## Mesh error in tunnelling calculations

The probability $T$ that an electron tunnels through a barrier can be computed by dividing the barrier into finite elements of length $h$. With linear elements, the wave decays slightly too fast. Its decay constant $\kappa=\sqrt{2m(V-E)}/\hbar$ is raised by about $\kappa^3h^2/24$, where $m$ is the effective mass and $V-E$ the barrier height above the electron's energy. The excess accumulates across the barrier and counts twice in $T$, which goes as the square of the wave:

$$\frac{T_{\text{mesh}}}{T}\approx e^{-X/12},\qquad X=h^2\int\kappa^3\,dz .$$

The example shows three model barriers with $m=0.50$ electron masses, met by an electron of energy 0.10 eV.

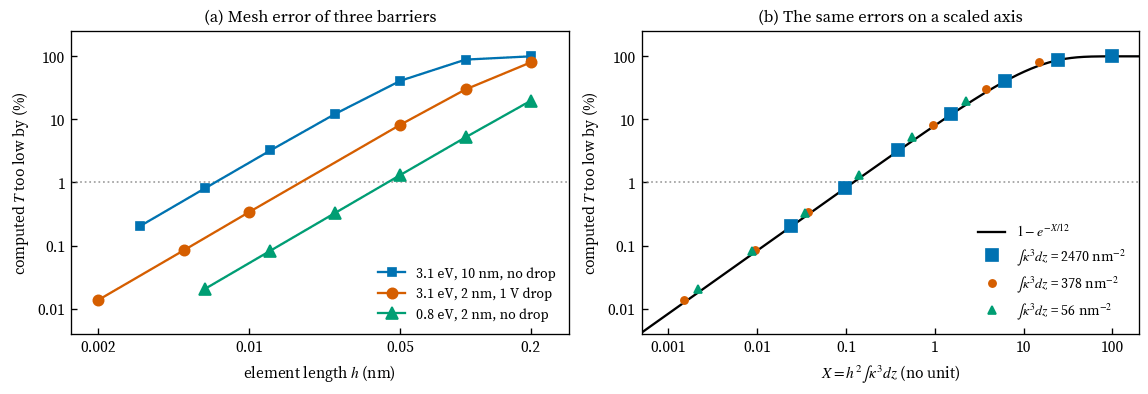

In (a), each barrier has its own error line. The law predicts that the green barrier tolerates elements $\sqrt{2470/56}\approx6.6$ times longer than the blue one at equal error; the spacing of their crossings with the dotted 1 % line tests this. In (b), the three lines fall close to a single curve. Its straight part rises two decades in error for every two decades in $X$, which is only one decade in $h$. It flattens at the top because $T$ cannot be too low by more than 100 %.

**Using the curve.** Take a flat barrier 4.0 nm thick with $V-E=1.5$ eV and the same mass.

1. Here $\kappa^2=13.12\times1.5=19.68\ \mathrm{nm^{-2}}$, so $\kappa=4.44\ \mathrm{nm^{-1}}$ and $\int\kappa^3dz=4.44^3\times4.0\approx350\ \mathrm{nm^{-2}}$.
2. In (b), read the value $X_1$ at which the black curve meets the dotted line.
3. The element length for a 1 % error is $h=\sqrt{X_1/350}$ nm, just under 0.02 nm.

Doubling the thickness would shorten this $h$ by a factor $\sqrt2\approx1.4$; doubling $V-E$ would shorten it by $2^{3/4}\approx1.7$.

The law omits errors at the barrier faces and higher powers of $h$, so the result is a starting value: halve $h$ and compare.